\section*{Write temperature for a given retention-to-write ratio}

The resistive memory cell considered here stores its state in the positions of ions or vacancies. The state has to last at the storage temperature $T_0$ and has to change quickly at the write temperature $T$. Let $t_{\mathrm{ret}}$ be the time the ionic process takes at $T_0$, let $t_{\mathrm{w}}$ be the time the same process takes at $T$, and define
\begin{equation}
R=\frac{t_{\mathrm{ret}}}{t_{\mathrm{w}}},\qquad R>1 .
\label{eq:ratio}
\end{equation}
If heating alone speeds up the process, and the process is thermally activated with barrier $W$, then
\begin{equation}
\boxed{\,T=\frac{T_0}{1-\dfrac{kT_0}{W}\ln R}\,},\qquad W>kT_0\ln R .
\label{eq:main}
\end{equation}
The inequality is the condition for a finite, positive write temperature.

\textbf{Conventions.} Temperatures are absolute, $k$ is the Boltzmann constant, $\ln$ is the natural logarithm, and $W$ is an energy per hop. ``Heating alone'' means that the electric field of the write pulse neither lowers the barrier nor favours one hop direction. The pulse is rectangular: the active region is at the uniform temperature $T$ for its whole duration.

\section*{Route A: exit time of a hopping vacancy}

This route takes the Arrhenius law as its premise and follows a vacancy through many hops.

\textbf{Step 1: the model.} A vacancy moves along a row of $n$ sites, numbered $1$ to $n$. Site $1$ lies beside a blocking electrode. Beyond site $n$ lies a reservoir, and a vacancy that enters it does not return. The stored state is lost, or rewritten, when the vacancy leaves the row. Each allowed hop to a neighbouring site has the rate
\begin{equation}
\Gamma(T)=\nu\,e^{-W/kT},
\label{eq:arrh}
\end{equation}
with $\nu$ and $W$ independent of temperature and equal for all hops.

\textbf{Step 2: equations for the mean exit time.} Let $t_j$ be the mean time to leave the row from site $j$, with $t_{n+1}=0$. From site $1$ one hop is allowed, so the mean waiting time is $1/\Gamma$. From every other site two hops are allowed, so the mean waiting time is $1/(2\Gamma)$ and each direction has probability $\tfrac12$. Hence
\begin{equation}
t_1=\frac1\Gamma+t_2,\qquad
t_j=\frac{1}{2\Gamma}+\frac{t_{j-1}+t_{j+1}}{2}\quad(2\le j\le n).
\label{eq:first}
\end{equation}

\textbf{Step 3: solution.} Set $d_j=t_j-t_{j+1}$. The first relation gives $d_1=1/\Gamma$. Multiplying the second by $2$ and rearranging gives $d_j=d_{j-1}+1/\Gamma$, so $d_j=j/\Gamma$. A vacancy that starts at site $1$ therefore needs the mean time
\begin{equation}
t_1=\sum_{j=1}^{n}d_j=\frac{n(n+1)}{2\,\Gamma(T)} .
\label{eq:exit}
\end{equation}
The length of the row enters through a factor that does not contain the temperature.

\textbf{Step 4: the ratio.} Take $t_{\mathrm{ret}}$ as the mean exit time at $T_0$ and $t_{\mathrm{w}}$ as the mean exit time at $T$. The factor $n(n+1)/2$ and the prefactor $\nu$ cancel:
\begin{equation}
R=\frac{\Gamma(T)}{\Gamma(T_0)}
=\exp\!\left[\frac{W}{k}\left(\frac1{T_0}-\frac1T\right)\right].
\label{eq:R}
\end{equation}

\textbf{Step 5: solve for $T$.} Taking the logarithm and isolating $1/T$ gives
\begin{equation}
\frac1T=\frac1{T_0}-\frac{k}{W}\ln R
=\frac{1}{T_0}\left(1-\frac{kT_0}{W}\ln R\right).
\label{eq:inverse}
\end{equation}
The reciprocal is the result (\ref{eq:main}). A finite positive $T$ needs a positive right-hand side, which is the condition $W>kT_0\ln R$.

\section*{Route B: energy of the crossing trajectories}

This route does not start from the Arrhenius law. It finds how the rate of a single hop changes with temperature from the mean energy of the trajectories that cross the barrier.

\textbf{Step 1: the model.} Describe the hopping ion and its neighbours by $N$ mass-weighted coordinates, in which the kinetic energy is $\sum_i p_i^2/2$. The motion is classical. In the initial well the potential energy is
\begin{equation}
V=\tfrac12\sum_{i=1}^{N}\omega_i^2q_i^2 .
\label{eq:well}
\end{equation}
Let $s$ be the coordinate that leads over the saddle, with $s=0$ at the saddle. On the surface $s=0$ the potential energy is
\begin{equation}
V=W+\tfrac12\sum_{j=1}^{N-1}\Omega_j^2y_j^2 ,
\label{eq:saddle}
\end{equation}
where the $y_j$ are the coordinates within that surface and all $\Omega_j$ are real and positive. The integrals over both harmonic forms extend to infinity.

\textbf{Step 2: the rate as a flux.} Let $\beta=1/kT$, let $H$ be the total energy and let $dz$ be the phase-space element. With thermal equilibrium in the well and no recrossing of the surface, the hop rate is the outward flux divided by the population of the well:
\begin{equation}
\Gamma=\frac{A}{B},\qquad
A=\int_{p_s>0}dz\,\delta(s)\,p_s\,e^{-\beta H},\qquad
B=\int_{\mathrm{well}}dz\,e^{-\beta H}.
\label{eq:flux}
\end{equation}

\textbf{Step 3: differentiate.} In both integrals $\beta$ appears in the exponential alone. Differentiation brings down a factor $-H$, and division by the integral turns it into a weighted mean:
\begin{equation}
\frac{d\ln\Gamma}{d\beta}
=-\langle H\rangle_{\mathrm{cross}}+\langle H\rangle_{\mathrm{well}} .
\label{eq:tolman}
\end{equation}

\textbf{Step 4: the two mean energies.} A quadratic term with Boltzmann weight has mean energy $kT/2$. The well has $N$ quadratic potential terms and $N$ kinetic terms, so
\begin{equation}
\langle H\rangle_{\mathrm{well}}=NkT .
\label{eq:ewell}
\end{equation}
On the crossing surface there are $N-1$ potential terms and $N-1$ kinetic terms for motion within the surface, which together give $(N-1)kT$. The momentum $p_s$ carries the extra flux weight $p_s$. With $u=p_s^2/2$ its mean kinetic energy is
\begin{equation}
\frac{\int_0^\infty \tfrac12p_s^2\,p_s\,e^{-\beta p_s^2/2}\,dp_s}
{\int_0^\infty p_s\,e^{-\beta p_s^2/2}\,dp_s}
=\frac{\int_0^\infty u\,e^{-\beta u}\,du}{\int_0^\infty e^{-\beta u}\,du}
=\frac{1/\beta^2}{1/\beta}=kT .
\label{eq:fluxke}
\end{equation}
Therefore
\begin{equation}
\langle H\rangle_{\mathrm{cross}}=W+(N-1)kT+kT=W+NkT .
\label{eq:ecross}
\end{equation}

\textbf{Step 5: integrate over $\beta$.} The thermal terms cancel in (\ref{eq:tolman}), which leaves
\begin{equation}
\frac{d\ln\Gamma}{d\beta}=-W .
\label{eq:slope}
\end{equation}
Integration from $\beta_0=1/kT_0$ to $\beta$ gives
\begin{equation}
\ln\frac{\Gamma(T)}{\Gamma(T_0)}=W(\beta_0-\beta).
\label{eq:integrated}
\end{equation}

\textbf{Step 6: from rate to time.} Let one such hop decide the state of the cell. The probability $S$ that it has not yet happened obeys $dS/dt=-\Gamma S$, with $S(0)=1$. The time at which $S$ reaches a chosen value $S_*$, with $0<S_*<1$, is
\begin{equation}
t_*=\frac{\ln(1/S_*)}{\Gamma}.
\label{eq:survival}
\end{equation}
With the same $S_*$ for retention and writing, $R=\Gamma(T)/\Gamma(T_0)$, and (\ref{eq:integrated}) becomes
\begin{equation}
\beta=\beta_0-\frac{\ln R}{W}.
\label{eq:budget}
\end{equation}
The storage temperature supplies an inverse thermal energy $\beta_0$, and the ratio $R$ uses up $\ln R/W$ of it. A finite positive temperature needs $\beta>0$, hence $W>kT_0\ln R$. Writing $T=1/(k\beta)$ and inserting $\beta_0=1/kT_0$ gives (\ref{eq:main}) again.

\section*{What each route assumes}

\textbf{Both routes} assume that retention loss and writing are the same process, judged by the same criterion, and that heat is the sole difference between them.

\textbf{Route A} assumes the Arrhenius law (\ref{eq:arrh}), with $\nu$ and $W$ independent of temperature. It also assumes independent hops, one barrier for all of them, and a reservoir from which the vacancy does not return. It does not need a microscopic account of $\nu$.

\textbf{Route B} assumes classical motion, a harmonic well and a harmonic saddle, thermal equilibrium in the well, and no recrossing. From these it derives the exponential law that Route A takes as given. It treats a single decisive hop, whereas Route A treats a sequence.

Two changes of premise can be followed through.

\begin{itemize}
\item \textbf{A barrier with an entropy term.} Let the free-energy barrier be $W-T\sigma$ with constant $\sigma$. Then $e^{-(W-T\sigma)/kT}=e^{\sigma/k}e^{-W/kT}$. The constant factor joins $\nu$ and cancels in $R$. The quantity to insert in (\ref{eq:main}) is therefore $W$, not the free-energy barrier at one temperature.
\item \textbf{A prefactor that differs between the two temperatures.} Let $g=\nu(T)/\nu(T_0)$ be a known number with $g<R$. Then (\ref{eq:R}) gains the factor $g$, and the same algebra gives
\begin{equation}
T=\frac{T_0}{1-\dfrac{kT_0}{W}\ln\dfrac{R}{g}} .
\label{eq:g}
\end{equation}
\end{itemize}

\section*{Worked case: a model TiO$_2$ cell}

Take a model TiO$_2$ cell with an assumed vacancy barrier $W=$ 1.1~eV, stored at $T_0=$ 300~K, with a required ratio $R=$ 10¹². The barrier is a model parameter, so the temperatures below belong to the model.

\begin{enumerate}
\item The thermal energy at storage is $kT_0=$ 25.9~meV, and $\ln R=$ 27.6.
\item The smallest admissible barrier is bounded by $kT_0\ln R=$ 0.714~eV. The assumed barrier lies above this bound, so a finite write temperature exists.
\item The denominator of (\ref{eq:main}) is 0.351, and the write temperature is $T=$ 855.6~K.
\end{enumerate}

If the prefactor at the write temperature is assumed to be 10 times that at storage, (\ref{eq:g}) gives 741~K instead.

\textbf{Absolute times.} The ratio fixes neither time by itself. With an assumed prefactor $\nu=$ 10¹³~s$^{-1}$ and an assumed row of $n=$ 10 sites, (\ref{eq:exit}) gives $t_{\mathrm{ret}}=$ 1.66 × 10⁷~s and $t_{\mathrm{w}}=$ 1.66 × 10⁻⁵~s. A larger $\nu$ shortens both times by the same factor and leaves $T$ unchanged.

\textbf{Heating power.} Let the steady temperature rise be proportional to the Joule power $P$, so that $T-T_0=\Theta P$, with the surroundings at $T_0$. For an assumed thermal resistance $\Theta=$ 10⁶~K/W the pulse needs $P=$ 0.556~mW.

\section*{Ratio, barrier and write temperature}

For the same $W$ and $T_0$, other ratios give the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$\log_{10}R$ & lower bound on $W$ (eV) & write temperature (K)\\
\hline
6 & 0.357 & 444\\
9 & 0.536 & 585\\
12 & 0.714 & 856\\
15 & 0.893 & 1590\\
\hline
\end{tabular}
\end{center}

The bound on $W$ grows in proportion to $\log_{10}R$. Equal steps in $\log_{10}R$ raise the write temperature by growing amounts, because the slope $\partial T/\partial\ln R=kT^2/W$ obtained from (\ref{eq:main}) increases with $T$.

\textbf{The ceiling on $R$.} Equation (\ref{eq:R}) rises steadily with $T$ and tends to
\begin{equation}
R_{\max}=e^{W/kT_0}\qquad(T\to\infty).
\label{eq:ceiling}
\end{equation}
No finite temperature reaches this value. For the model cell it is 3.0 × 10¹⁸. With an assumed barrier of 0.7~eV the ceiling would be 5.7 × 10¹¹, which is below the required ratio. Formula (\ref{eq:main}) then returns a negative number, which signals that heating alone cannot meet the requirement.

The curve for the model barrier of 1.1~eV crosses the required ratio at 856~K, while the curve for 0.7~eV flattens and stays below it. Both show $R$ from (\ref{eq:R}) against the write temperature, with the storage temperature held at $T_0=$ 300~K.

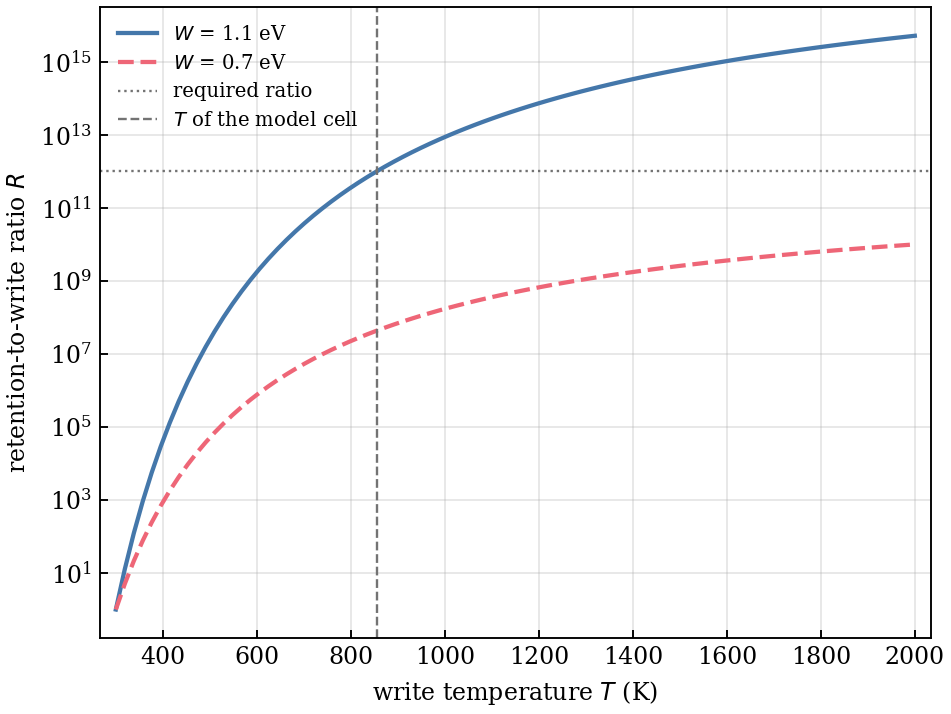

\textbf{Choosing the barrier.} If the write temperature is fixed at $T$, equation (\ref{eq:inverse}) gives the barrier that yields the ratio $R$:
\begin{equation}
W=\frac{k\ln R}{1/T_0-1/T}.
\label{eq:design}
\end{equation}
For a write temperature of 700~K and the same $R$ and $T_0$, the model needs $W=$ 1.25~eV.

\section*{Sensitivity to the inputs}

Differentiating (\ref{eq:inverse}) with respect to one input at a time gives
\begin{equation}
\frac{\partial T}{\partial T_0}=\left(\frac{T}{T_0}\right)^{2},\qquad
\frac{\partial T}{\partial W}=-\frac{kT^2\ln R}{W^2},\qquad
\frac{\partial T}{\partial\ln R}=\frac{kT^2}{W}.
\label{eq:sens}
\end{equation}
Since $T>T_0$, the first derivative exceeds $1$: at fixed $R$, a warmer storage condition raises the write temperature by more than its own change. In the model cell the factor is 8.13. The second derivative is −1.44~K per meV, so a higher barrier lowers the write temperature needed for the same ratio.

An error in the write temperature acts on the write time. If the active region reaches $T'$ instead of $T$, (\ref{eq:arrh}) gives
\begin{equation}
\frac{t_{\mathrm{w}}(T')}{t_{\mathrm{w}}(T)}
=\exp\!\left[\frac{W}{k}\left(\frac1{T'}-\frac1T\right)\right].
\label{eq:error}
\end{equation}
For a shortfall of 50~K in the model cell, the write time grows by a factor of 2.52, and $R$ falls by the same factor.